Inductive region of the Butterworth–Van Dyke resonator

**Premises and conventions**

A one-port resonator is represented by a motional branch, a series connection of Rm, Lm and Cm, in parallel with a capacitance C0. All four elements are positive, linear and independent of frequency. Time dependence is exp(jωt) with ω > 0, so an inductor has impedance jωL and a capacitor 1/(jωC). The port impedance is Z and the port admittance is Y = 1/Z. The port is called inductive where Im Z > 0 and capacitive where Im Z < 0. A zero-phase frequency is one at which Im Z = 0.

The series resonance frequency, the quality factor of the motional branch and the figure of merit are defined by

ωs = 1/√(Lm Cm),  Q = 1/(ωs Rm Cm),  M = 1/(ωs C0 Rm).

Dividing the third definition by the second gives M/Q = Cm/C0, hence

M = Q Cm/C0.

The question is which values of M and Q allow the port to be inductive at some frequency.

**Step 1: the susceptance**

Let X = ωLm − 1/(ωCm) be the reactance of the motional branch. The admittances of the parallel branches add:

Y = jωC0 + 1/(Rm + jX) = Rm/(Rm² + X²) + j[ωC0 − X/(Rm² + X²)].

The real part is positive, so Y is nonzero at every frequency. Since Z = Y*/|Y|², the signs of Im Z and Im Y are opposite. The port is therefore inductive exactly where the susceptance

B = ωC0 − X/(Rm² + X²)

is negative, and its zero-phase frequencies are the zeros of B.

**Step 2: a scaled frequency**

Put x = ω/ωs. From the definitions, ωs Lm = 1/(ωs Cm) = Q Rm, so

X = Q Rm (x − 1/x).

Introduce the variable

s = Q(x² − 1).

It increases monotonically with ω, from −Q at ω → 0 through 0 at ωs to +∞. In terms of s,

X/Rm = s/x and x² = 1 + s/Q.

The ratio of the motional term to the capacitive term in B becomes

[X/(Rm² + X²)]/(ωC0) = (M/x)(s/x)/(1 + s²/x²) = M s/(x² + s²).

Here 1/(ωC0 Rm) = M/x was used. Substituting x² = 1 + s/Q gives

B = ωC0 [1 − M s/(1 + s/Q + s²)].  (1)

The denominator equals x² + s² and is positive at every ω > 0. No approximation has been made.

**Step 3: the criterion**

For s ≤ 0, that is for ω ≤ ωs, equation (1) gives B > 0 and the port is capacitive. An inductive region can lie only at s > 0. There, B < 0 means M s > 1 + s/Q + s². Division by the positive number s gives

M > s + 1/s + 1/Q.  (2)

The right-hand side has a minimum that follows from

s + 1/s − 2 = (s − 1)²/s ≥ 0,

with equality at s = 1 alone. If M exceeds the minimum value 2 + 1/Q, condition (2) holds at s = 1. If M does not exceed it, condition (2) holds at no s > 0. Hence the port is inductive at some frequency if and only if

M = 1/(ωs C0 Rm) = Q Cm/C0 > 2 + 1/Q.  (3)

In the limit Q → ∞ at fixed M, this becomes M > 2. At finite Q, M > 2 is necessary but not sufficient: for 2 < M ≤ 2 + 1/Q there is no inductive region.

Each curve has its lowest point at s = 1. The curves show the right-hand side of condition (2) against s for Q = 1, 2 and 10, and the port is inductive where M lies above the curve for its Q. As Q increases, the minimum descends towards the line M = 2.

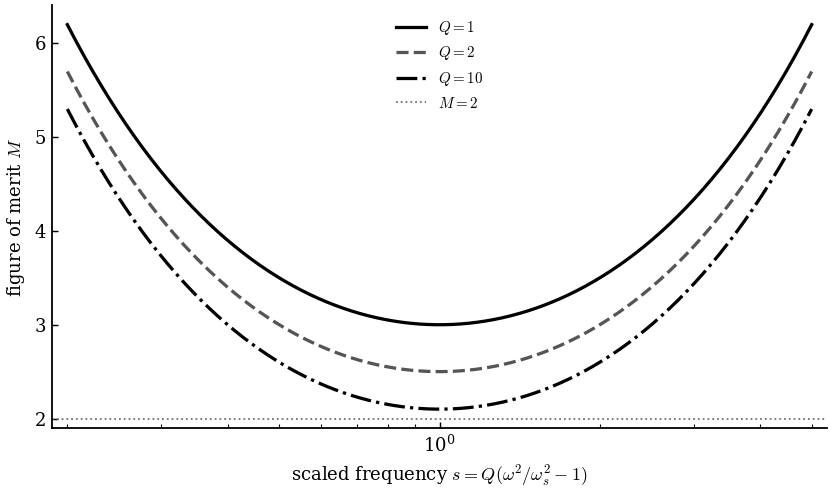

**Step 4: the zero-phase frequencies and their merging**

Let N = M − 1/Q. Setting B = 0 in equation (1) gives

s² − N s + 1 = 0,

with the roots

s₊ = [N + √(N² − 4)]/2,  s₋ = [N − √(N² − 4)]/2.  (4)

When criterion (3) holds, N > 2, and both roots are real. Their sum N and their product 1 are positive, so both are positive and 0 < s₋ < 1 < s₊. The quadratic is negative between its roots. The port is therefore inductive for ω₋ < ω < ω₊ and capacitive outside this interval, where

ω₋ = ωs √(1 + s₋/Q),  ω₊ = ωs √(1 + s₊/Q).  (5)

At M = 2 + 1/Q the roots coincide at s = 1. The two zero-phase frequencies merge at

ωc = ωs √(1 + 1/Q).

At this frequency B touches zero without changing sign. For smaller M there is no zero-phase frequency: positive s would violate the minimum found in Step 3, and s ≤ 0 gives B > 0.

For Q → ∞ at fixed M > 2, N tends to M, and expansion of the square roots in (5) gives

Q(ω₊ − ω₋)/ωs → (s₊ − s₋)/2 → √(M² − 4)/2.

This scaled separation vanishes as M → 2, which is the high-Q form of the merging condition.

**Step 5: resistance at zero phase and the lossless limit**

At a zero-phase frequency Y is real, so Z = (Rm² + X²)/Rm. With X/Rm = s/x this becomes

Z = Rm [1 + s²/(1 + s/Q)],  s = s₋ or s₊.  (6)

At merging, s = 1 and Z = Rm(2Q + 1)/(Q + 1), which tends to 2Rm as Q → ∞.

Now let Rm → 0 at fixed Lm, Cm and C0. Write r = Cm/C0, so that M = Qr and Q → ∞. Equation (4) gives

s₊/Q = [r − 1/Q² + √((r − 1/Q²)² − 4/Q²)]/2 → r.

Because s₋s₊ = 1, s₋/Q = 1/(Q s₊) → 0. Thus ω₋ → ωs and ω₊ → ωs √(1 + Cm/C0). These are the zero and the pole of the lossless impedance.

**Step 6: two design forms**

For a fixed capacitance ratio r, criterion (3) reads rQ > 2 + 1/Q. Multiplication by Q > 0 gives rQ² − 2Q − 1 > 0. One root of this quadratic is negative, so the condition on positive Q is

Q > Qmin = [1 + √(1 + r)]/r.  (7)

Alternatively, let a parasitic capacitance Cp be connected across the port. It adds to C0 and leaves Rm, Lm, Cm, ωs and Q unchanged. Replacing C0 by C0 + Cp in (3) gives

Cp < Cp,max = Q Cm/(2 + 1/Q) − C0.  (8)

If Cp,max is positive, an inductive region exists for 0 ≤ Cp < Cp,max and disappears when Cp reaches Cp,max.

**Numerical illustration: a model lithium niobate Lamb-wave resonator**

Consider a single Lamb-wave mode represented by the circuit above, with series resonance at fs = ωs/(2π) = 500 MHz. The assumed model parameters are C0 = 0.2 pF, Cm = 0.02 pF and Q = 500. The results below belong to this model.

The motional resistance is

Rm = 1/(ωs Cm Q) = 31.8 Ω.

The figure of merit is M = Q Cm/C0 = 50, and the threshold is 2 + 1/Q = 2.002. Criterion (3) is satisfied, so the model has an inductive region.

Equation (4) gives s₋ = 0.0200 and s₊ = 50.0. With equation (5), the lower zero-phase frequency lies 10.0 kHz above fs, and the upper one is f₊ = 524.39 MHz. The inductive interval is 24.4 MHz wide. By equation (6), the port resistance is 31.8 Ω at its lower edge and 7.23 × 10⁴ Ω at its upper edge.

At the same capacitance ratio, equation (7) requires Q > 20.5. At the assumed Q, equation (8) gives Cp,max = 4.80 pF. With this capacitance across the port, the two zero-phase frequencies merge at ωc/(2π), which lies 500 kHz above fs, and the inductive region has closed.